# End resistance and the end-to-front ratio: limits and scaling

**Beside the line equations.** A metal contact of length $d$ covers the full width $W$ of a two-dimensional conducting sheet. The sheet resistance $R_s$ under the metal and the resistivity $\rho_c$ of the ohmic interface are uniform. The metal is an equipotential at zero potential. A steady current $I_0$ enters the sheet evenly across the front edge $x=0$, and none passes the far edge $x=d$. With $V(x)$ the sheet potential and $I(x)$ the sheet current toward increasing $x$, Ohm's law and charge conservation give

$$\frac{dV}{dx}=-\frac{R_s}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V .$$

These premises set the range of validity of everything below.

**Before solving: dimensions.** The equations contain $I$ and $W$ in the combination $I/W$, so any resistance $V/I_0$ is proportional to $1/W$. The remaining parameters, $R_s$ in Ω, $\rho_c$ in Ω m² and $d$ in m, form one independent dimensionless group $u$. Define

$$L_T=\sqrt{\frac{\rho_c}{R_s}},\qquad u=\frac{d}{L_T},\qquad R_0=\frac{\sqrt{R_s\rho_c}}{W},$$

where $L_T$ is the transfer length. Each edge resistance is then $R_0$ times a function of $u$, and their ratio depends on $u$ alone. The width has no crossover. Multiplying $d$ and $W$ by $\lambda$ and $\rho_c$ by $\lambda^2$ at fixed $R_s$ leaves both resistances unchanged.

**Where the hyperbolic sine enters.** Eliminating $V$ gives $I''=I/L_T^2$. With $I(0)=I_0$ and $I(d)=0$,

$$I=I_0\frac{\sinh[(d-x)/L_T]}{\sinh u},\qquad V=I_0R_0\frac{\cosh[(d-x)/L_T]}{\sinh u}.$$

The front resistance $R_f=V(0)/I_0$ and the end resistance $R_e=V(d)/I_0$ are therefore

$$R_f=R_0\coth u,\qquad R_e=\frac{\sqrt{R_s\rho_c}}{W\sinh u},\qquad r\equiv\frac{R_e}{R_f}=\frac{1}{\cosh u}.$$

The condition $I(d)=0$ makes the slope of $V$ vanish at the far edge, while $V$ itself stays finite. A continuation of the sheet that carries no current remains at $V(d)$, so a probe there reads the end voltage. Since the interface current density is $V/\rho_c$, the ratio $r$ also compares that density at the two edges and thus measures the crowding.

**The numbers used here.** A model of PtSi on p-type silicon treats the silicide as the equipotential metal and takes the assumed values $R_s$ = 100 Ω per square and $\rho_c$ = 1.0 × 10⁻⁷ Ω cm². All numerical results belong to this model. For $d$ = 300 nm and $W$ = 1000 nm, it has $L_T$ = 316 nm, $u$ = 0.949 and $R_0$ = 31.6 Ω. Hence $R_f$ = 42.8 Ω, $R_e$ = 28.8 Ω and $r$ = 0.674.

**Reading the result backwards.** The ratio gives $L_T$, and the identity $\coth^2u-1/\sinh^2u=1$ gives $R_0$:

$$L_T=\frac{d}{\operatorname{arcosh}(R_f/R_e)},\qquad R_0=\sqrt{R_f^2-R_e^2}.$$

Two readings with $0<R_e<R_f$ on one contact therefore fix both $R_s=WR_0/L_T$ and $\rho_c=WR_0L_T$. For the geometry above, made-up readings $R_f$ = 43 Ω and $R_e$ = 29 Ω return $L_T$ = 317 nm, $R_s$ = 100 Ω per square and $\rho_c$ = 1.01 × 10⁻⁷ Ω cm².

**The short contact, $u\ll1$.** This regime is reached by small $d$, small $R_s$ or large $\rho_c$. Introduce the interface resistance $R_A=\rho_c/(Wd)=R_0/u$ and the lateral resistance $R_L=R_sd/W=R_0u$, so that $u^2=R_L/R_A$. Dividing the power series of the hyperbolic functions gives

$$R_f=R_A\left(1+\frac{u^2}{3}-\frac{u^4}{45}+\dots\right),$$

$$R_e=R_A\left(1-\frac{u^2}{6}+\frac{7u^4}{360}-\dots\right),$$

$$r=1-\frac{u^2}{2}+\frac{5u^4}{24}-\dots$$

The leading corrections are $+R_L/3$ at the front and $-R_L/6$ at the end.

**Why those corrections have opposite signs.** Integrating the equation for $dI/dx$ over the contact shows that the mean of $V$ is $I_0R_A$ for any $u$. To lowest order the current falls linearly, $I=I_0(1-x/d)$, so

$$V(x)-V(d)=\tfrac12 I_0R_L(1-x/d)^2 .$$

This parabola has mean $I_0R_L/6$ and front value $I_0R_L/2$. The far edge thus lies $I_0R_L/6$ below the mean, and the front lies $I_0R_L/3$ above it. A weighted average cancels both corrections:

$$\frac{R_f+2R_e}{3}=R_A\left(1+\frac{u^4}{180}+\dots\right).$$

In the model this average is 33.47 Ω, against $R_A$ = 33.33 Ω.

**The long contact, $u\gg1$.** This regime is reached by large $d$, large $R_s$ or small $\rho_c$. With $q=e^{-u}$, geometric series give

$$R_f=R_0\frac{1+q^2}{1-q^2}=R_0(1+2q^2+\dots),$$

$$R_e=\frac{2R_0q}{1-q^2}=2R_0q\,(1+q^2+\dots),$$

$$r=\frac{2q}{1+q^2}=2q\,(1-q^2+\dots).$$

An unbounded contact would have the potential $I_0R_0q$ at $x=d$. The extra factor 2 arises because $I(d)=0$ requires a growing exponential whose current cancels that of the decaying one at the edge, where their equal voltages add.

The first two terms of each expansion give these values for the model:

| Quantity | Full formula | Short contact | Long contact |
|---|---|---|---|
| $R_f$ (Ω) | 42.8 | 43.3 | 41.1 |
| $R_e$ (Ω) | 28.8 | 28.3 | 28.2 |
| $r$ | 0.674 | 0.550 | 0.658 |

**One parameter at a time.** The local scaling exponent of a resistance $R$ with a parameter $p$ is $\partial\ln R/\partial\ln p$, the other parameters being fixed. Put $g=u\coth u$ and $h=2u/\sinh 2u$. Differentiation with $u=d\sqrt{R_s/\rho_c}$ gives the second column below. The limits follow from $g\approx1+u^2/3$ and $h\approx1-2u^2/3$ at small $u$, and from $g\approx u(1+2q^2)$ and $h\approx4uq^2$ at large $u$.

| $R$, $p$ | Exponent | $u\ll1$ | $u\gg1$ | Model |
|---|---|---|---|---|
| $R_e$, $d$ | $-g$ | $-1-u^2/3$ | $-u-2uq^2$ | −1.28 |
| $R_e$, $R_s$ | $(1-g)/2$ | $-u^2/6$ | $(1-u)/2-uq^2$ | −0.142 |
| $R_e$, $\rho_c$ | $(1+g)/2$ | $1+u^2/6$ | $(1+u)/2+uq^2$ | 1.14 |
| $R_f$, $d$ | $-h$ | $-1+2u^2/3$ | $-4uq^2$ | −0.582 |
| $R_f$, $R_s$ | $(1-h)/2$ | $u^2/3$ | $1/2-2uq^2$ | 0.209 |
| $R_f$, $\rho_c$ | $(1+h)/2$ | $1-u^2/3$ | $1/2+2uq^2$ | 0.791 |

Since $\tanh u<u<\sinh u$, we have $g>1$ and $0<h<1$. Raising $R_s$ therefore raises $R_f$ but lowers $R_e$. Indeed $R_e=R_Au/\sinh u$ tends to zero as $R_s\to\infty$ at fixed $\rho_c$, so a small end resistance does not imply a small contact resistivity.

**Where the crossovers lie.** The three quantities pass between their regimes differently.

- The asymptotes of $R_f$, namely $R_0/u$ and $R_0$, cross at $u=1$, where $R_f$ exceeds both by the factor $\coth 1$ = 1.31. Changing one parameter of the model reaches this point at $d$ = 316 nm, at $R_s=\rho_c/d^2$ = 111 Ω per square, or at $\rho_c=R_sd^2$ = 9.00 × 10⁻⁸ Ω cm².
- The asymptotes of $R_e$ do not cross. From $u<\sinh u<e^u/2$ follows $2R_0q<R_e<R_0/u$. The ratio of the lower bound to the upper is $2ue^{-u}$, which peaks at $u=1$ with the value $2/e$ = 0.736.
- The asymptotes of $r$, namely $1$ and $2q$, cross at $u=\ln2$, where $r=4/5$. The ratio falls to $1/2$ at $u=\operatorname{arcosh}2$. The corresponding model lengths are 219 nm and 416 nm, and the chosen $d$ lies between them.

The contact length $d$ is varied in the plot of $R_f$, $R_e$ and their asymptotes, at fixed $R_s$ = 100 Ω per square, $\rho_c$ = 1.0 × 10⁻⁷ Ω cm² and $W$ = 1000 nm. Both resistances follow $R_0/u$ for short contacts and separate as $d$ approaches $L_T$ = 316 nm. Beyond that length $R_f$ levels off at $R_0$ = 31.6 Ω, while $R_e$ falls exponentially, passing from its upper bound $R_0/u$ to its lower bound $2R_0e^{-u}$.

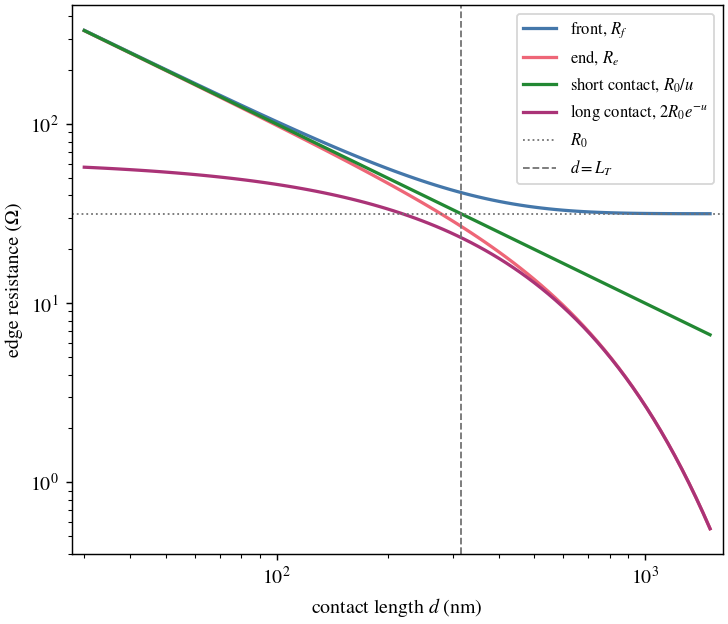

**Which length determines $L_T$ best.** At known $d$, differentiating $r=1/\cosh u$ gives

$$\delta\ln L_T=\frac{\delta\ln r}{u\tanh u}.$$

Let the two readings have independent errors of equal standard deviation $\sigma$, small against both $R_e$ and $R_f-R_e$. To first order, $\ln r$ then has the standard deviation $\sigma\sqrt{R_e^{-2}+R_f^{-2}}$, and that of $L_T$ obeys

$$\frac{\sigma_{L_T}}{L_T}=\frac{\sigma}{R_0}K(u),\qquad K(u)=\frac{\sqrt{1+\cosh^2u}}{u}.$$

For short contacts $K\approx(\sqrt2/u)(1+u^2/4)$, which diverges as the two readings merge. For long contacts $K\approx e^u(1+3q^2)/(2u)$, which diverges as the end signal vanishes. When $d$ is varied at fixed $R_0$ and $\sigma$, the minimum satisfies

$$u\tanh u=1+\frac{1}{\cosh^2u}.$$

The left side rises from zero without bound and the right side falls, so there is one root, $u$ = 1.39, with $K$ = 1.69. For the model this means $d$ = 438 nm. With an assumed $\sigma$ = 0.5 Ω, the relative uncertainty of $L_T$ is 2.7 % at that length and 3.0 % at $d$ = 300 nm.